Notes: separating Weibull slope, spacing sensitivity and die-to-die spacing spread in double-patterned combs

The model system

I take two interdigitated metal combs in a dielectric. The first mask prints one comb and the second mask prints the other, so every space lies between a line of each mask and carries the same stress voltage. If the second comb is displaced by δ across the lines, the spaces alternate between S + δ and S − δ. I set δ = 2 nm. The structure has equal numbers of wide and narrow spaces, all of the same length.

A second kind of variation is a common shift u. If all lines of a die print narrower at fixed pitch, every space of that die grows by the same u. I take u as Gaussian over the dies, with mean zero and standard deviation σ, while δ is the same on every die.

The premises about breakdown are these. Spaces fail independently once u is given, and the first short ends the life of the structure. A structure whose spaces all equal S survives to time t with probability exp[−(t/η(S))^B], and ln η rises linearly with S at the rate g > 0. Temperature and voltage are the same throughout. The unknowns are B, g and σ.

The data

These values were made for the exercise and rounded as data are.

Set 1: 400 dies. Each carries one structure with equal spaces (δ = 0) and one with the alternating error. For each die I form d = ln t(equal) − ln t(alternating).
  mean of d: m = 0.66
  sample standard deviation of d: s = 0.91

Set 2: 400 other dies, each with one alternating structure. The sample standard deviation s₂ of ln t was reported as a moment-based slope, b = π/(√6 s₂).
  b = 1.58

Displacement: δ = 2 nm with a standard uncertainty of 0.1 nm, shared by all dies.

The problem: find B, g and σ with their standard errors, and predict the moment-based slope if σ were halved.

Step 1: what the alternating error does

Half of the spaces have width S₀ + u + δ and half have S₀ + u − δ. Because spaces fail independently, each half contributes half of the cumulative hazard that a structure with all its spaces at that width would have. The sum of the two contributions is H, where survival is exp(−H). With η₀ the scale at S₀,

  H = ½ (t/η₀)^B e^(−Bgu) [e^(−Bgδ) + e^(Bgδ)]
    = (t/η₀)^B e^(−Bgu) cosh(Bgδ).

The power of t is still B. A fixed alternating error therefore leaves the slope of a die unchanged and shortens its life. Solving for the time,

  ln t = ln η₀ + gu − (1/B) ln cosh(Bgδ) + (1/B) ln E,

where E is a unit exponential variable, independent of u. For the structure with equal spaces the cosh term is absent.

Step 2: the three equations

The moment generating function of ln E is Γ(1 + k). The derivatives of ln Γ(1 + k) at k = 0 give its cumulants: the variance is π²/6, the third cumulant is −2ζ(3) and the fourth is π⁴/15.

In d the common shift gu cancels, because both structures sit on the same die. What remains is the cosh term plus the difference of two independent copies of (1/B) ln E. Hence

  (1) variance of d = π²/(3B²)
  (2) mean of d = (1/B) ln cosh(Bgδ).

In Set 2 the shift doesn't cancel. Since u and E are independent, their variances add:

  (3) variance of ln t = π²/(6B²) + g²σ².

I equate this variance to π²/(6b²), which defines the moment-based slope, and get

  b = B / √(1 + 6B²g²σ²/π²).

The cosh term is one constant for all dies, so it drops out of the variance.

Step 3: inversion

Equation (1) gives the true slope:

  B = π/(√3 s) = 1.99.

For equation (2) I define y = Bgδ. Then cosh y = e^(Bm), and because g > 0 I take the positive root:

  y = arcosh(e^(Bm)) = 1.99
  g = y/(Bδ) = 0.499 per nm.

A check by hand keeps the narrow spaces alone. This replaces cosh y by e^y/2 and gives g = (m + ln 2/B)/δ = 0.504 per nm. The estimate exceeds the full solution by ln(1 + e^(−2y))/(Bδ), which is the contribution of the wide spaces.

For equation (3) I name the total variance V, the part intrinsic to breakdown W and the excess A:

  V = π²/(6b²) = 0.659
  W = s²/2 = 0.414
  A = V − W = g²σ² = 0.245.

The excess is positive, as a real σ requires, and

  σ = √A/g = 0.991 nm.

The product gσ = √A = 0.495 contains neither m nor δ. Set 2 and the scatter of d fix how far spacing variation spreads ln t. The mean of d and the displacement are needed to split that spread into a sensitivity and a length.

Step 4: errors of the data

For n independent draws from one distribution with cumulants κ₂, κ₃ and κ₄, the sample variance has variance κ₄/n + 2κ₂²/(n − 1), and its covariance with the sample mean is κ₃/n. I write N₁ and N₂ for the numbers of dies in the two sets and r for a relative standard error. Below, the estimates stand in for the unknown parameters.

The mean of d has standard error s/√N₁, so

  r_m = s/(m√N₁) = 6.9 %.

In d the even cumulants of (1/B) ln E double and the third cancels. This gives κ₄/κ₂² = 6/5 and makes the errors of m and s uncorrelated to first order. A relative error of a standard deviation is half that of the variance, again to first order, so

  r_s² = ¼ [6/(5N₁) + 2/(N₁ − 1)], r_s = 4.5 %.

In Set 2 the Gaussian shift adds nothing to the fourth cumulant, which stays π⁴/(15B⁴) = (12/5)W². With W/V = b²/B²,

  r_b² = ¼ [(12/5)(b/B)⁴/N₂ + 2/(N₂ − 1)], r_b = 4.3 %.

The displacement has r_δ = 5.0 %. The two sets use different dies, and I take the error of δ as independent of the sampling errors, so the four errors add in quadrature after weighting.

Rounding to two decimals moves m, s and b by at most 0.005 each. That is less than a fifth of the respective standard error, and I leave it out of the budget.

Step 5: how the errors carry through

From B ∝ 1/s,

  dB/B = −ds/s.

For g I differentiate cosh y = e^(Bm), which gives dy = coth y · d(Bm). With

  K = Bm coth y / y = 0.686,

ln g = ln y − ln B − ln δ yields

  dg/g = K dm/m + (1 − K) ds/s − dδ/δ.

The scatter s enters g twice, through y and through the division by B, and the two effects partly cancel.

For σ I use ln σ = ½ ln A − ln g, with dV = −2(V/b) db and dW = 2(W/s) ds:

  dσ/σ = −K dm/m − [1 − K + W/A] ds/s − (V/A) db/b + dδ/δ.

The factors V/A = 2.69 and W/A = 1.69 come from subtracting two variances. As b approaches B, A goes to zero and both factors grow without bound.

The contributions to the relative standard error of σ are:

  from b: 12 %
  from s: 9.0 %
  from δ: 5.0 %
  from m: 4.7 %
  in quadrature: 16 %

The reported slope b contributes most. More dies in both sets reduce the terms from b, s and m towards zero, but the term from δ remains. With this displacement uncertainty, the standard error of σ in this budget can't fall below 5.0 %, however many dies I stress.

For the product gσ the terms in m and δ are absent:

  d(gσ)/(gσ) = −(V/A) db/b − (W/A) ds/s,

which gives gσ = 0.495 ± 0.068. Since A = (gσ)², its relative error is twice this one. A lies more than three of its standard errors above zero.

Step 6: results

  B = 1.99 ± 0.089
  g = 0.499 ± 0.035 per nm
  σ = 0.991 ± 0.16 nm

These errors are correlated, because s enters all three results. An upward fluctuation of s lowers both B and σ.

To close the loop I put the three values back into the life distribution. At a fixed shift u, I integrate the squared deviation of ln t from its pooled mean numerically over the density of ln t. The integral is quadratic in u, so its Gaussian average follows exactly from the shifts 0 and ±√3 σ with the Gauss–Hermite weights 2/3, 1/6 and 1/6. The resulting variance reproduces the reported b. The means of the two structure types, integrated numerically at zero shift, differ by the reported m.

Step 7: half the spacing spread

Halving σ at fixed B and g divides A by four. The variance becomes V′ = W + A/4 = ¾W + ¼V, and the predicted slope is

  b′ = (π/√6)/√V′ = 1.86.

Its error follows from the same differentials:

  db′/b′ = −¾(W/V′) ds/s + ¼(V/V′) db/b,

so b′ = 1.86 ± 0.061. The prediction needs neither g nor δ, so the uncertainty of the displacement doesn't touch it.

σ is varied in the plot of the moment-based slope, with B = 1.99 and g = 0.499 per nm held fixed. The curve starts at the true slope B for σ = 0 and falls further below it as the spread grows. The vertical lines mark the estimated σ, where the curve gives the reported b = 1.58, and half of it, where it gives b′ = 1.86.

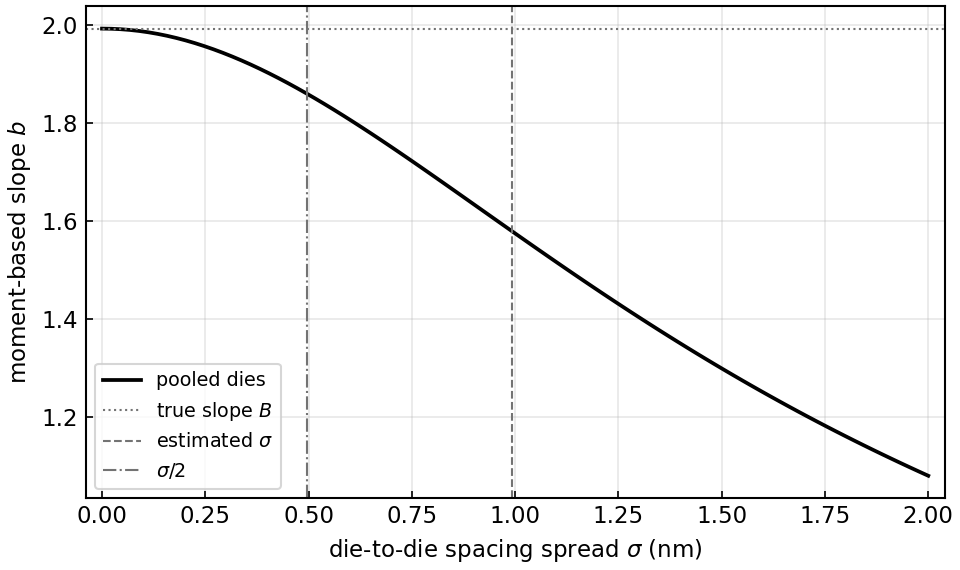

Step 8: what b describes

The slope b summarises a variance, and the pooled dies don't follow a Weibull law with that slope. The third cumulant shows it. For any Weibull law, ln t has skewness −12√6 ζ(3)/π³ = −1.14, whatever its slope. The Gaussian shift adds variance but no third cumulant, so for the pooled dies the skewness is multiplied by (b/B)³ and becomes −0.568.